Dear colleague,

In the model used here, the critical current of a tunnel junction follows from its normal resistance, the two gaps and the temperature. Below I derive that relation from the tunnelling Hamiltonian, and then apply it to a model junction laid out like your Nb/AlOx/Al one, below and above the critical temperature of the second electrode.

1. Premises and conventions

The elementary charge is e > 0, so an electron carries −e. I write β = 1/(kB T), and the frequencies ωn = (2n+1)π kB T, with n any integer, are energies. Imaginary time τ is an inverse energy. Both electrodes share one temperature and one chemical potential, from which the energies ξ are measured.

Electrode 1 has operators c_kσ and electrode 2 has operators d_qσ. Each is a BCS superconductor with an isotropic gap. Apart from a constant,

K1 = Σ_kσ ξ_k c†_kσ c_kσ − Σ_k [Δ1 exp(iφ1) c†_k↑ c†_−k↓ + h.c.],

with Δ1 ≥ 0 and ξ_−k = ξ_k. K2 has the same form with d, q, Δ2 and φ2. The barrier adds

H_T = Σ_kqσ [t_kq c†_kσ d_qσ + h.c.].

Tunnelling conserves spin, and time-reversal symmetry gives t_−k,−q = t_kq*. I work to second order in t and hold the gaps at their values without tunnelling. I also replace |t_kq|² by a constant |t|² and the densities of states per spin by constants N1 and N2, with the ξ integrals extended to ±∞.

2. The current as a phase derivative

Substitute c → exp(iφ1/2) c and d → exp(iφ2/2) d. The pairing terms become real, and the phases move into the barrier. With φ = φ1 − φ2,

H_T = A + A†, A = exp(−iφ/2) Σ_kqσ t_kq c†_kσ d_qσ.

The tunnel current is the rate at which H_T moves charge. Let M1 be the number operator of electrode 1. Since A adds one electron there, [A, M1] = −A and [A†, M1] = A†. Hence

(dM1/dt)_T = (i/ħ)[H_T, M1] = −(i/ħ)(A − A†).

Differentiating H_T with respect to φ gives ∂H_T/∂φ = −(i/2)(A − A†), so (dM1/dt)_T = (2/ħ) ∂H_T/∂φ. Electrons entering electrode 1 carry −e, so the conventional current from 1 to 2 is e (dM1/dt)_T. K1 and K2 no longer contain φ. For Ω = −kB T ln Tr exp[−β(K1 + K2 + H_T)], cyclicity of the trace gives ∂Ω/∂φ = ⟨∂H_T/∂φ⟩. Therefore

(1) I = (2e/ħ) ∂Ω/∂φ.

3. Second order in tunnelling

The first-order term vanishes because ⟨c† d⟩ = 0 for independent electrodes. Expanding ln Tr exp(−βK) to second order, and using the fact that the correlation function depends on the time difference, gives

Ω₂ = −(1/2) ∫₀^β dτ ⟨H_T(τ) H_T(0)⟩,

where X(τ) = exp[(K1+K2)τ] X exp[−(K1+K2)τ]. The products A A† and A† A do not depend on φ. The phase dependence comes from A A and A† A†.

These require the pair correlation functions. Put E_k = √(ξ_k² + Δ1²) and use the Bogoliubov transformation

c_k↑ = u γ_k0 + v γ†_k1, c_−k↓ = u γ_k1 − v γ†_k0,

with u² + v² = 1, u² − v² = ξ_k/E_k and 2uv = Δ1/E_k. The coefficient of γ†_k0 γ†_k1 in K1 is 2ξ_k uv − Δ1(u² − v²) = 0, so K1 is diagonal with excitation energy E_k. Then γ(τ) = γ exp(−E_k τ) and γ†(τ) = γ† exp(E_k τ). With f = 1/(exp(βE_k) + 1) and 0 < τ < β,

(2) F_k(τ) ≡ ⟨c_−k↓(τ) c_k↑(0)⟩ = (Δ1/2E_k) [(1−f) exp(−E_k τ) − f exp(E_k τ)].

The same substitution gives the other orderings:

⟨c_k↑(τ) c_−k↓(0)⟩ = −F_k(τ),
⟨c†_k↑(τ) c†_−k↓(0)⟩ = F_k(τ),
⟨c†_−k↓(τ) c†_k↑(0)⟩ = −F_k(τ).

Electrode 2 has the corresponding function F_q(τ), with Δ2 and E_q = √(ξ_q² + Δ2²).

In ⟨A(τ)A(0)⟩, moving the second c† past the first d costs a minus sign. For spin up in the first factor, the average is

−⟨c†_k↑(τ) c†_−k↓(0)⟩ ⟨d_q↑(τ) d_−q↓(0)⟩ = −F_k(τ)[−F_q(τ)] = F_k(τ) F_q(τ).

For spin down both pair functions change sign, and the product is the same. The matrix elements combine to t_kq t_−k,−q = |t_kq|². Thus

⟨A(τ)A(0)⟩ = 2 exp(−iφ) Σ_kq |t_kq|² F_k(τ) F_q(τ),

and ⟨A†(τ)A†(0)⟩ is the same expression with exp(iφ). Adding the two,

(3) Ω₂(φ) = −2 cos φ Σ_kq |t_kq|² ∫₀^β dτ F_k(τ) F_q(τ) + terms without φ.

Equation (1) now gives I = Ic sin φ, with

(4) Ic = (4e/ħ) Σ_kq |t_kq|² ∫₀^β dτ F_k(τ) F_q(τ).

4. From imaginary time to a frequency sum

Multiply (2) by exp(iωn τ) and integrate from 0 to β. Because exp(iωn β) = −1 and (1−f)[1 + exp(−βE_k)] = f[1 + exp(βE_k)] = 1, the two exponentials give

−1/(iωn − E_k) + 1/(iωn + E_k) = 2E_k/(ωn² + E_k²).

The Fourier coefficient of F_k is therefore Δ1/(ωn² + E_k²), and

(5) F_k(τ) = kB T Σ_n exp(−iωn τ) Δ1/(ωn² + E_k²).

In the product F_k F_q, the τ integral pairs ωn with −ωn. The coefficients are even in frequency, so

∫₀^β dτ F_k(τ) F_q(τ) = kB T Σ_n Δ1Δ2/[(ωn² + E_k²)(ωn² + E_q²)].

All terms are non-negative, so the momentum sums may be done before the frequency sum. With constant densities of states,

Σ_k Δ1/(ωn² + E_k²) = N1 ∫dξ Δ1/(ωn² + Δ1² + ξ²) = π N1 Δ1/√(ωn² + Δ1²),

and likewise for electrode 2. Equation (4) becomes

(6) Ic = (4π² e/ħ) |t|² N1 N2 kB T Σ_n Δ1Δ2/√[(ωn² + Δ1²)(ωn² + Δ2²)].

5. Eliminating the barrier

The factor |t|² N1 N2 also fixes the normal resistance. Let both electrodes be normal, with a voltage V that shifts their occupations by eV. Fermi's golden rule, with a factor 2 for spin, gives the net electron rate as the difference between the two directions. Since f(1 − f′) − f′(1 − f) = f − f′, the current is

I_N = e (2π/ħ) 2|t|² N1 N2 ∫dε [f(ε − eV) − f(ε)].

Here f(ε) is the Fermi function. The integral equals eV, because shifting a step that falls from 1 to 0 by eV adds the area eV. Hence

(7) 1/RN = I_N/V = 4π e² |t|² N1 N2/ħ.

Substituting (7) in (6) removes the barrier parameters:

(8) e Ic RN = π kB T Σ_n Δ1Δ2/√[(ωn² + Δ1²)(ωn² + Δ2²)], n from −∞ to ∞.

This is the Ambegaokar–Baratoff formula for two different gaps, each taken at temperature T.

6. Doing the frequency sum

For positive a and b, the substitution s = tan θ gives

∫₀^(π/2) dθ/(a² sin²θ + b² cos²θ) = ∫₀^∞ ds/(a² s² + b²) = π/(2ab).

Take a² = ωn² + Δ1² and b² = ωn² + Δ2². The denominator becomes ωn² + Eθ², where

Eθ = √(Δ1² sin²θ + Δ2² cos²θ).

The sum over n has thus become a sum of simple fractions. Its value follows from (5) at τ = 0, where the series converges absolutely. Equation (2) gives F_k(0) = (Δ1/2E_k)(1 − 2f) = (Δ1/2E_k) tanh(βE_k/2). Comparing this with (5), and writing E for the energy,

Σ_n 1/(ωn² + E²) = tanh(E/2kB T)/(2E kB T).

Inserting both results in (8),

(9) e Ic RN = Δ1Δ2 ∫₀^(π/2) dθ tanh(Eθ/2kB T)/Eθ.

Three consequences follow.

Equal gaps. If Δ1 = Δ2 = Δ, then Eθ = Δ for every θ, and

Ic RN = (πΔ/2e) tanh(Δ/2kB T).

Zero temperature. For two nonzero gaps the hyperbolic tangent tends to 1. Label the electrodes so that Δ1 ≥ Δ2. Replacing θ by π/2 − θ gives

∫₀^(π/2) dθ/Eθ = K(κ)/Δ1, κ² = 1 − Δ2²/Δ1²,

where K(κ) = ∫₀^(π/2) dθ/√(1 − κ² sin²θ) is the complete elliptic integral with modulus κ. Landen's transformation reads K(κ) = (1 + k) K(k), with k = (1 − κ′)/(1 + κ′) and κ′ = √(1 − κ²). Here κ′ = Δ2/Δ1, so 1 + k = 2Δ1/(Δ1 + Δ2) and

(10) e Ic RN = [2Δ1Δ2/(Δ1 + Δ2)] K(k), k = |Δ1 − Δ2|/(Δ1 + Δ2).

For equal gaps K(0) = π/2, which gives πΔ/2 and agrees with the zero-temperature limit of the equal-gap formula.

One gap closing. Since tanh x ≤ x for x ≥ 0, the integrand in (9) is at most 1/(2kB T). Therefore

(11) e Ic RN ≤ π Δ1Δ2/(4kB T).

When electrode 2 is warmed to its critical temperature Tc2 and Δ2 goes continuously to zero, Ic goes to zero with it. Above Tc2 we have Δ2 = 0, and the second-order critical current vanishes even though Δ1 remains finite.

7. A model junction below and above Tc2

Let electrode 1 stand in the place of Nb and electrode 2 in the place of Al, with an oxide barrier between them. All the superconducting parameters are assumed: Tc2 = 1.2 K, and at T = 0.3 K the gaps are Δ1 = 1.4 meV and Δ2 = 0.18 meV. The normal resistance is set to RN = 1000 Ω. The results belong to this model, not to measured niobium or aluminium.

Below Tc2, at 0.3 K, the scaled gaps are Δ1/kB T = 54.2 and Δ2/kB T = 6.96. The integral in (9), multiplied by kB T to make it a pure number, is 0.0636. Multiplying the two scaled gaps by this number and by kB T/e gives

Ic RN = 0.620 mV,
Ic = 620 nA.

With the same two gaps, the zero-temperature expression (10) has modulus k = 0.772 and gives Ic = 621 nA. The thermal factor in (9) therefore lowers the critical current by 0.026 percent at 0.3 K.

Above Tc2, at 4 K, take electrode 1 to be still superconducting. Electrode 2 now has Δ2 = 0, every term in (8) is zero, and Ic = 0 to second order in tunnelling. The normal resistance is the same 1000 Ω at both temperatures, because (7) contains neither the temperature nor the gaps. In this model, the loss of the supercurrent between the two temperatures comes from the closing of Δ2, with the barrier unchanged.

The critical current falls towards zero with Δ2 at both 0.3 K and 4 K, whereas raising the temperature at fixed nonzero gaps only reduces it. The curves show Ic from (9) against Δ2, with Δ1 = 1.4 meV and RN = 1000 Ω held fixed, and the vertical line marks the model value Δ2 = 0.18 meV at 0.3 K. On the 4 K curve, only the limit Δ2 = 0 describes the model junction; the rest shows what a gap remaining open would give.

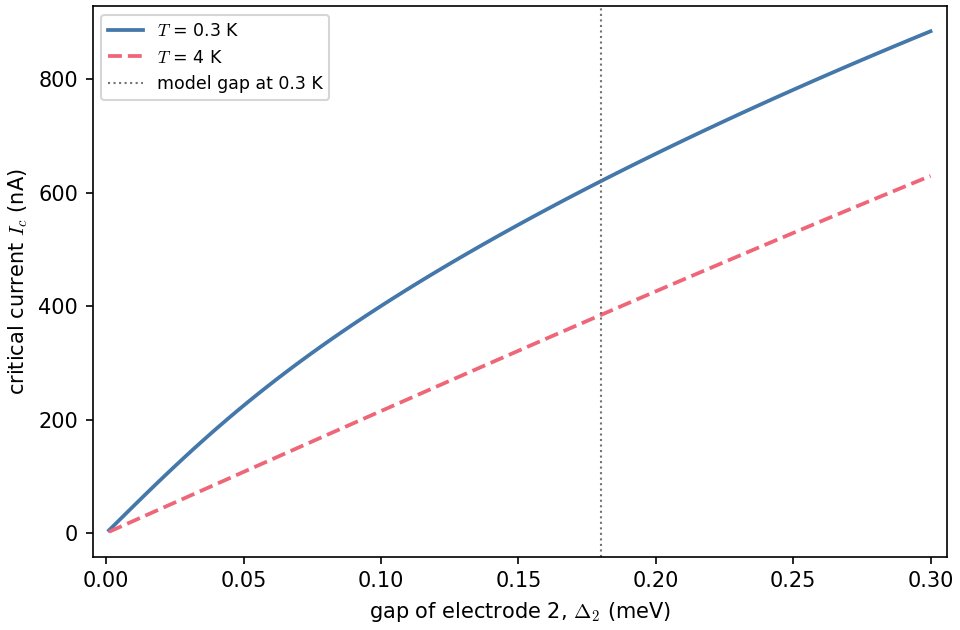

